# Speed of a chiral Néel wall under spin-orbit torque

**The statement under comment.** A domain wall in a perpendicularly magnetised track is driven by a damping-like spin-orbit torque of effective field $H_{SL}$. With $H_D=|D|/(\mu_0M_s\Delta)$ and no transverse anisotropy, its steady speed is

$$|v|=\frac{\pi}{2}\,\frac{\gamma_0\Delta|H_{SL}|}{\sqrt{\alpha^2+(H_{SL}/H_D)^2}},\qquad |v|\to\frac{\pi}{2}\gamma_0\Delta H_D\quad(|H_{SL}|\to\infty).$$

## Comment 1. Conventions and premises

The track runs along $x$, the film normal is $z$, and the magnetisation direction is $\mathbf m=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$. It obeys

$$\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \gamma_0=\mu_0 g\mu_B/\hbar>0,\quad \alpha>0.$$

The field $\mathbf H$ has two parts. The first is $-(\mu_0M_s)^{-1}\delta E/\delta\mathbf m$, where the energy per cross-sectional area is

$$E=\int\!\big[A(\partial_x\mathbf m)^2+K(1-m_z^2)+D(m_z\partial_xm_x-m_x\partial_xm_z)\big]dx .$$

Here $K>0$ is the effective perpendicular anisotropy, and $D\neq0$ is the interfacial Dzyaloshinskii–Moriya (DMI) constant. The second part is the damping-like field $H_{SL}\,\mathbf m\times\hat{\mathbf y}$. The signs of the current and of the spin polarisation are contained in $H_{SL}$.

The remaining premises are a straight wall, no pinning, no thermal noise, no field-like torque, and a wall profile that keeps its shape while its position $q$ and angle $\varphi$ change:

$$\cos\theta=-Q\tanh\frac{x-q}{\Delta},\qquad \sin\theta=\operatorname{sech}\frac{x-q}{\Delta},\qquad \partial_x\theta=\frac{Q\sin\theta}{\Delta}.$$

$Q=+1$ denotes an up-down wall, read along $+x$, and $Q=-1$ a down-up wall.

## Comment 2. Why the DMI leaves the width alone

For uniform $\varphi$ the DMI density becomes

$$D\cos\varphi\,(\cos^2\theta+\sin^2\theta)\,\partial_x\theta=D\cos\varphi\,\partial_x\theta .$$

Its integral depends on the end values of $\theta$, which differ by $Q\pi$. Two integrals of the profile are needed from here on:

$$\int\sin^2\theta\,dx=2\Delta,\qquad \int\sin\theta\,dx=\pi\Delta .$$

The first one gives the exchange and anisotropy energies, so the wall energy per area is

$$\sigma=2\Big(\frac{A}{\Delta}+K\Delta\Big)+Q\pi D\cos\varphi .$$

Setting $\partial\sigma/\partial\Delta=0$ yields $\Delta=\sqrt{A/K}$, whatever $D$ and $\varphi$ are. This value is kept during the motion.

With $s=D/|D|$, the energy is lowest at the Néel angle $\varphi_N$ for which $\cos\varphi_N=-Qs$ and $\sin\varphi_N=0$. The minimum is $4\sqrt{AK}-\pi|D|$. "Weak DMI" is taken here to mean $\pi|D|<4\sqrt{AK}$, so that a wall costs energy.

## Comment 3. From the field equation to two wall equations

Let $\mathbf e_\theta,\mathbf e_\varphi$ be the unit vectors of increasing $\theta$ and $\varphi$. Since $\mathbf m\times\mathbf e_\theta=\mathbf e_\varphi$ and $\mathbf m\times\mathbf e_\varphi=-\mathbf e_\theta$, the components of the equation of motion are

$$\dot\theta=\gamma_0H_\varphi-\alpha\sin\theta\,\dot\varphi,\qquad \sin\theta\,\dot\varphi=-\gamma_0H_\theta+\alpha\dot\theta .$$

The fixed profile gives $\dot\theta=-Q\dot q\sin\theta/\Delta$. Two numbers $\dot q,\dot\varphi$ cannot in general satisfy these equations at every $x$. The rigid-wall premise therefore demands that their residual be orthogonal to the two allowed changes of the wall. A shift changes $\mathbf m$ along $\sin\theta\,\mathbf e_\theta$, and a rotation changes it along $\sin\theta\,\mathbf e_\varphi$. Multiplying both equations by $\sin\theta$ and integrating gives

$$-2Q\dot q+2\alpha\Delta\dot\varphi=\gamma_0\!\int\!\sin\theta\,H_\varphi\,dx,$$
$$2\Delta\dot\varphi+2\alpha Q\dot q=-\gamma_0\!\int\!\sin\theta\,H_\theta\,dx .$$

**Energy part of the field.** Because $\sin\theta\,\mathbf e_\varphi=\partial\mathbf m/\partial\varphi$ vanishes far from the wall, the chain rule has no boundary term:

$$\int\sin\theta\,H_\varphi\,dx=-\frac{1}{\mu_0M_s}\frac{\partial\sigma}{\partial\varphi}=\frac{Q\pi D\sin\varphi}{\mu_0M_s}.$$

Likewise $\int\sin\theta\,H_\theta\,dx$ is proportional to $\partial\sigma/\partial q$, which is zero because the track is uniform.

## Comment 4. Where the driving factor $\pi/2$ comes from

The damping-like field is $H_{SL}\,\mathbf m\times\hat{\mathbf y}=H_{SL}(-m_z,0,m_x)$. Its components are

$$H_\theta=-H_{SL}(\cos^2\theta+\sin^2\theta)\cos\varphi=-H_{SL}\cos\varphi,$$
$$H_\varphi=H_{SL}\cos\theta\sin\varphi .$$

The second contributes nothing, because $\sin\theta\cos\theta$ is odd about the wall centre. The first contributes $-\pi\Delta H_{SL}\cos\varphi$. Division by the norm $2\Delta$ leaves the factor $\pi/2$:

$$\dot q-Q\alpha\Delta\dot\varphi=-\frac{\pi}{2}\gamma_0\Delta\,sH_D\sin\varphi,$$
$$\Delta\dot\varphi+\alpha Q\dot q=\frac{\pi}{2}\gamma_0\Delta H_{SL}\cos\varphi .$$

The drive is proportional to $\cos\varphi$. It is largest for a Néel wall and vanishes for a Bloch wall.

## Comment 5. Solving for the steady state

Measure the angle from its rest value, $\varphi=\varphi_N+\psi$, and write $H=-sH_{SL}$. Then $\sin\varphi=-Qs\sin\psi$ and $\cos\varphi=-Qs\cos\psi$, so

$$Q\dot q-\alpha\Delta\dot\psi=\frac{\pi}{2}\gamma_0\Delta H_D\sin\psi,$$
$$\Delta\dot\psi+\alpha Q\dot q=\frac{\pi}{2}\gamma_0\Delta\,QH\cos\psi .$$

Steady motion means $\dot\psi=0$. Dividing the two equations gives $\tan\psi=QH/(\alpha H_D)$. On the branch $|\psi|<\pi/2$,

$$\cos\psi_\infty=\frac{\alpha H_D}{\sqrt{\alpha^2H_D^2+H^2}},\qquad \sin\psi_\infty=\frac{QH}{\sqrt{\alpha^2H_D^2+H^2}} .$$

The first equation, with $Q^2=1$, now gives the signed velocity:

$$v=\frac{\pi}{2}\gamma_0\Delta H_D\,\frac{H}{\sqrt{\alpha^2H_D^2+H^2}}=-s\,\frac{\pi}{2}\,\frac{\gamma_0\Delta H_{SL}}{\sqrt{\alpha^2+(H_{SL}/H_D)^2}} .$$

Its modulus is the stated result. $Q$ has dropped out, so up-down and down-up walls move the same way at the same speed. A train of such walls keeps its spacing within these premises.

## Comment 6. Why this branch, and why no breakdown

The tangent also admits $\psi_\infty+\pi$, which would reverse the velocity. To decide between the two, eliminate $\dot q$:

$$\dot\psi=\frac{\pi\gamma_0}{2(1+\alpha^2)}\big(QH\cos\psi-\alpha H_D\sin\psi\big)=-\Gamma\sin(\psi-\psi_\infty),$$
$$\Gamma=\frac{\pi\gamma_0}{2(1+\alpha^2)}\sqrt{H^2+\alpha^2H_D^2}.$$

The slope of the right-hand side is $-\Gamma$ at $\psi_\infty$ and $+\Gamma$ at $\psi_\infty+\pi$. The first state is stable and the second unstable. Integration gives

$$\tan\frac{\psi(t)-\psi_\infty}{2}=\tan\frac{\psi(0)-\psi_\infty}{2}\;e^{-\Gamma t}.$$

A wall that starts at rest, $\psi(0)=0$, therefore turns monotonically to $\psi_\infty$. This holds for every finite $H_{SL}$, so the model has no threshold beyond which the angle precesses.

## Comment 7. What saturates

The steady velocity is $v=Q(\pi/2)\gamma_0\Delta H_D\sin\psi_\infty$. The DMI torque moves the wall, and the current sets the angle at which that torque acts. Since $|\sin\psi_\infty|<1$, the speed stays below

$$v_{\rm sat}=\frac{\pi}{2}\gamma_0\Delta H_D=\frac{\pi\gamma_0|D|}{2\mu_0M_s}.$$

The width and the damping have cancelled from this bound. Squaring and inverting the result separates the two regimes:

$$\frac{1}{v^2}=\frac{1}{v_{\rm lin}^2}+\frac{1}{v_{\rm sat}^2},\qquad v_{\rm lin}=\frac{\pi\gamma_0\Delta|H_{SL}|}{2\alpha}.$$

The crossover $v_{\rm lin}=v_{\rm sat}$ lies at $|H_{SL}|=\alpha H_D$, where $|\psi_\infty|=\pi/4$ and $|v|=v_{\rm sat}/\sqrt2$. Weaker DMI lowers both the crossover field and the final speed.

## Comment 8. What the transverse-anisotropy premise removes

Suppose the energy density also contains $K_\perp m_x^2$ with $K_\perp>0$, and keep $\Delta$ fixed. The wall energy gains $2\Delta K_\perp\cos^2\psi$. With $H_K$ defined by $K_\perp=\mu_0M_sH_K/2$, the steady equations for $QH>0$ become

$$Qv=\gamma_0\Delta\Big(\frac{\pi}{2}H_D-H_K\cos\psi\Big)\sin\psi,\qquad \alpha Qv=\frac{\pi}{2}\gamma_0\Delta\,QH\cos\psi .$$

The second derivative of the energy at $\psi=0$ is positive if $H_K<(\pi/2)H_D$, so the Néel wall is then a stable rest state. Under this condition the first right-hand side increases on $0<\psi<\pi/2$. Its slope is proportional to $(\pi/2)H_Dc+H_K(1-2c^2)$ with $c=\cos\psi$. This is concave in $c$ and positive at $c=0$ and $c=1$, hence positive between them.

The second right-hand side decreases, so there is one crossing in this interval. $H_K$ moves it to larger $\psi$, which lowers $|v|$ at given $H_{SL}$. As $|H_{SL}|\to\infty$ the crossing tends to $\pi/2$, and $v_{\rm sat}$ is unchanged. The case $QH<0$ follows by reversing $\psi$ and $v$.

## Comment 9. From current density to $H_{SL}$

Let $J$ be the charge current density in the heavy metal and $t$ the magnetic thickness. Define the torque efficiency $\xi$ so that, for $\mathbf m\perp\hat{\mathbf y}$, the magnet absorbs angular momentum $\hbar|\xi J|/(2e)$ per area and time. The magnet holds $M_st\mu_0/\gamma_0$ per area. The ratio is the turning rate of $\mathbf m$, which the damping-like field sets to $\gamma_0|H_{SL}|$. Hence

$$|H_{SL}|=\frac{\hbar|\xi J|}{2e\mu_0M_st}.$$

## Comment 10. Numbers for a model Ta/CoFeB/MgO track

The following values are assumed parameters of a model track with this layer order, so the speeds are the model's:

- exchange constant $A$ = 10⁻¹¹ J/m and effective anisotropy $K$ = 10⁵ J/m³
- magnetisation $M_s$ = 10⁶ A/m and thickness $t$ = 1 nm
- DMI constant $|D|$ = 5 × 10⁻⁵ J/m²
- damping $\alpha$ = 0.02, efficiency $\xi$ = 0.1 and $g$ = 2
- transverse anisotropy $K_\perp=0$

They give $\Delta$ = 10 nm and $\mu_0H_D$ = 5 mT. The DMI is weak in the sense defined above: $\pi|D|$ = 1.57 × 10⁻⁴ J/m², against $4\sqrt{AK}$ = 0.00400 J/m². The crossover field is $\mu_0\alpha H_D$ = 0.100 mT, and the limiting speed is $v_{\rm sat}$ = 13.8 m/s.

The current density $J$ is varied in the plot of the steady speed $|v|$, with all the model parameters listed above held fixed. The speed follows $v_{\rm lin}$ at low current and levels off towards $v_{\rm sat}$ at high current. The two limits cross at $J$ = 3.04 × 10⁹ A/m², where the full result lies below both, at 9.77 m/s.

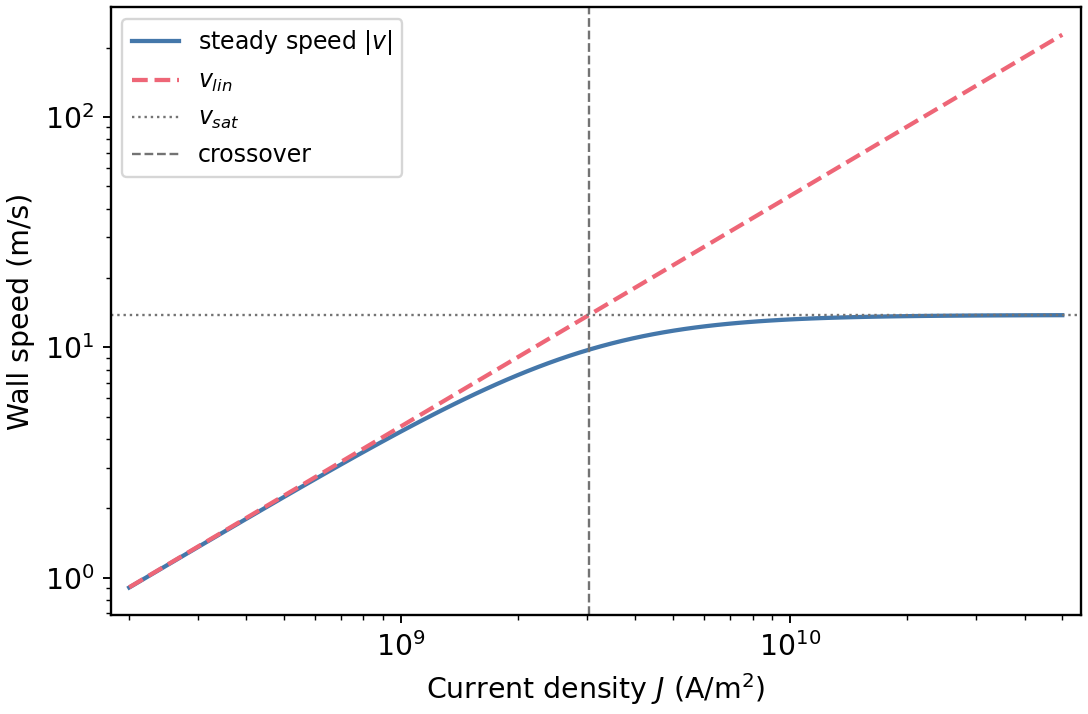

| $J$ (A/m²) | $\mu_0\lvert H_{SL}\rvert$ (mT) | $\lvert\psi_\infty\rvert$ (degrees) | $\lvert v\rvert$ (m/s) |
|---|---|---|---|
| 2 × 10⁹ | 0.0658 | 33.4 | 7.59 |
| 5 × 10⁹ | 0.165 | 58.7 | 11.8 |
| 2 × 10¹⁰ | 0.658 | 81.4 | 13.7 |

In the second row the relaxation time $1/\Gamma$ is 18.8 ns. If that row is recalculated with an assumed transverse field $\mu_0H_K$ = 2 mT, which satisfies the Néel condition of Comment 8, the speed falls from 11.8 to 10.7 m/s. With $K_\perp=0$, the model wall at $J$ = 5 × 10⁹ A/m² moves at **11.8 m/s**.